# Droplet volume and footprint from thickness noise and pinholes

## Question

A thin resist is sprayed on copper redistribution lines, and each droplet dries where it lands, before any levelling. From thickness readings on the flat tops of the lines I want the dry volume $v$ and the footprint area $a$ of one droplet. The readings below were made up for this exercise and rounded as data are.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| mean thickness $h$ | 1.50 µm | 0.02 µm |
| rms deviation from the mean, $s$ | 0.61 µm | 0.02 µm |
| uncovered fraction $f_0$ | 0.0025 | 0.0003 |
| correlation coefficient $\rho$ of the thickness at two points a distance $d$ apart | 0.53 | 0.02 |

The distance is $d=$ 15 µm, taken as free of error. Mean and rms deviation include the bare points. The four errors are independent.

What are $v$ and $a$, how uncertain are they, and how thick must the coat be for an uncovered fraction of 10⁻⁶?

## Answer

The first three readings fix only the ratio $v/a$. The correlation supplies a length, and with it $a$ and $v$ separately.

### Premises

- Droplets land independently, with the same mean number $n$ per unit area over lines and gaps. The sprayed region extends more than one disc radius beyond every reading point.
- Each droplet leaves a disc of radius $R$, area $a=\pi R^2$ and uniform thickness $t=v/a$. Where discs overlap, their thicknesses add.
- A disc that crosses the edge of a line leaves the thickness $t$ on the part that lies on the top, as it would on a plane.

### What one point tells

A point is covered by every disc whose centre lies within $R$ of it. The number $K$ of such discs is Poisson distributed with mean $na$, and the local thickness is $tK$. Since a Poisson variable has a variance equal to its mean,

$$h=t\,na=nv,\qquad s^2=t^2na=ht,\qquad f_0=P(K=0)=e^{-na}.$$

With $na=h/t=ah/v$ this becomes

$$\frac{s}{h}=\sqrt{\frac{v}{ah}},\qquad f_0=\exp\!\left(-\frac{ah}{v}\right).$$

If $v$ and $a$ are multiplied by the same factor at fixed $h$, then $t$ and $na$ stay the same, and so does the whole distribution of thickness at a point. These readings therefore give $t$ alone, but they give it twice. With $L=\ln(1/f_0)$,

$$t_s=\frac{s^2}{h},\qquad t_f=\frac{h}{L}.$$

The data yield $t_s=$ 248 nm and $t_f=$ 250 nm.

### Combining the two estimates

To first order, the errors are

$$\frac{\delta t_s}{t_s}=2\frac{\delta s}{s}-\frac{\delta h}{h},\qquad
\frac{\delta t_f}{t_f}=\frac{\delta h}{h}+\frac{1}{L}\frac{\delta f_0}{f_0}.$$

An error in $h$ moves the two estimates in opposite directions, so they can't be averaged as if they were independent. Let $u_h,u_s,u_f$ be the relative standard uncertainties of $h,s,f_0$, and put

$$P=4u_s^2,\qquad Q=\frac{u_f^2}{L^2},\qquad S=u_h^2.$$

First, consistency. The difference $\ln t_s-\ln t_f$ has variance $P+Q+4S$. Its value is −0.0092, with a standard uncertainty of 0.074, so the two estimates agree within one standard uncertainty.

Now take $\hat t=t_s^{\,w}\,t_f^{\,1-w}$ with a fixed weight $w$. Its relative variance is

$$V(w)=w^2P+(1-w)^2Q+(1-2w)^2S.$$

Setting $V'(w)=0$ gives

$$w=\frac{Q+2S}{P+Q+4S},$$

and this is a minimum because $V''=2(P+Q+4S)>0$. Here $w=$ 0.140, and

$$\hat t=\text{250}\pm\text{5.4}\ \text{nm}.$$

### What two points tell

Discs that cover both points contribute to both thicknesses. Discs that cover only one of them are counted by independent Poisson variables and add nothing to the covariance. If $A(d)$ is the area common to two circles of radius $R$ with centres $d$ apart, the number of shared discs has variance $nA(d)$. The covariance is thus $t^2nA(d)$. Division by $s^2=t^2na$ gives $\rho=A(d)/a$.

The common area consists of two equal circular segments. With $x=d/(2R)$ and $0\le x\le1$, each has the area $R^2(\arccos x-x\sqrt{1-x^2})$, so

$$\rho=g(x)=\frac{2}{\pi}\left(\arccos x-x\sqrt{1-x^2}\right),\qquad
g'(x)=-\frac{4}{\pi}\sqrt{1-x^2}.$$

The function $g$ falls steadily from 1 at $x=0$ to 0 at $x=1$, so a value of $\rho$ between 0 and 1 has one root. For the measured $\rho$ it is $x=$ 0.378, hence $R=d/(2x)=$ 19.8 µm.

Distance $d$ is varied in the plot of $\rho$, with the disc radius held at $R=$ 19.8 µm for one curve and at the values for half and twice that disc area for the other two. The reading at $d=$ 15 µm picks out the middle curve, and each curve reaches zero where the distance equals its disc diameter.

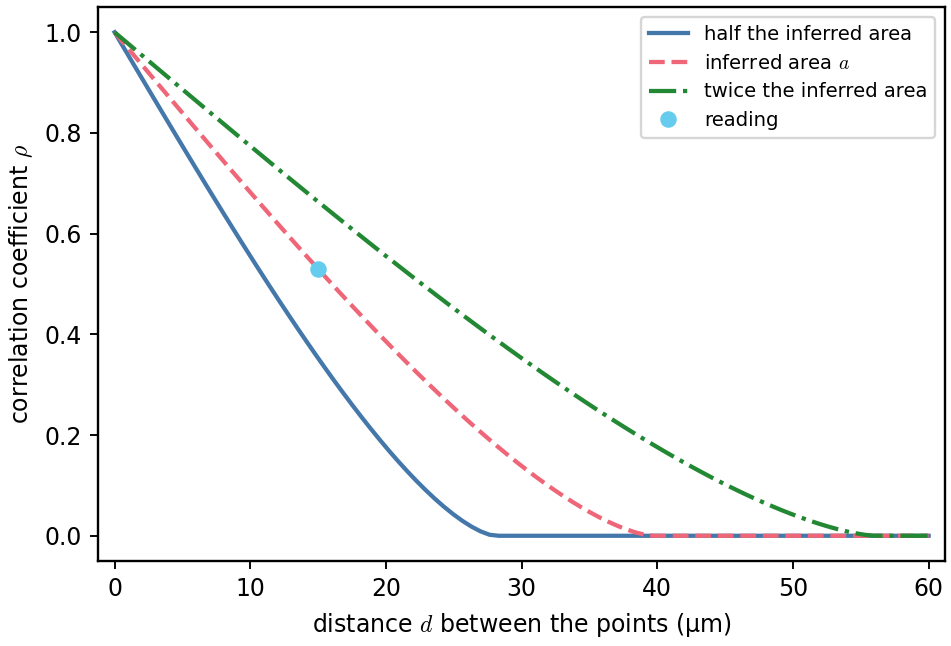

Because $a=\pi d^2/(4x^2)$, an error in $\rho$ carries through as

$$\frac{\delta a}{a}=-2\frac{\delta x}{x}=\frac{\pi\,\delta\rho}{2x\sqrt{1-x^2}}.$$

The relative standard uncertainty of the area is $u_a=$ 9.0 %. As a check on the linear step, solving again with $\rho$ lowered and raised by its standard uncertainty gives $a=$ 1130 µm² and 1350 µm². Half their difference is 111 µm², against 111 µm² from the formula.

### Volume and droplet count

The volume is $v=\hat t a$. The error of $\rho$ is independent of those in $\hat t$, so $u_v^2=V+u_a^2$.

The droplet density is $n=h/(\hat t a)$, where $h$ appears both openly and inside $\hat t$. Since $\hat t$ varies as $h^{1-2w}$, $n$ varies as $h^{2w}$, and

$$u_n^2=w^2P+(1-w)^2Q+4w^2S+u_a^2.$$

| Inferred quantity | Value | Standard uncertainty |
|---|---|---|
| footprint $a$ | 1230 µm² | 110 µm² |
| dry volume $v$ | 309 µm³ | 28 µm³ |
| droplet density $n$ | 4860 mm⁻² | 450 mm⁻² |

More than half of the variance of $v$ comes from $\rho$. With these data, a better correlation reading therefore improves $v$ more than an equal fractional cut in the variance of $\hat t$ would.

Put back into the model, the inferred values give $s=\sqrt{hv/a}=$ 0.612 µm and $f_0=e^{-ah/v}=$ 0.00248. Both lie within one standard uncertainty of the readings.

### Thickness for the pinhole target

Let more droplets of the same $v$ and $a$ land independently. For a target fraction $f_*$ the mean thickness must be

$$h_*=\hat t\,\ln\frac{1}{f_*},$$

with the same relative uncertainty as $\hat t$. For $f_*=$ 10⁻⁶ this is

$$h_*=\text{3.45}\pm\text{0.075}\ \text{µm},$$

or 2.30 times the present mean thickness. The footprint and its larger uncertainty don't enter, because at a given mean thickness the coverage at a point depends on $v$ and $a$ only through $v/a$.

The relative rms deviation at that mean thickness is

$$\frac{s_*}{h_*}=\sqrt{\frac{\hat t}{h_*}}=\frac{1}{\sqrt{\ln(1/f_*)}},$$

which is 26.9 %. Before levelling, the pinhole target alone sets this roughness, whatever the droplet size.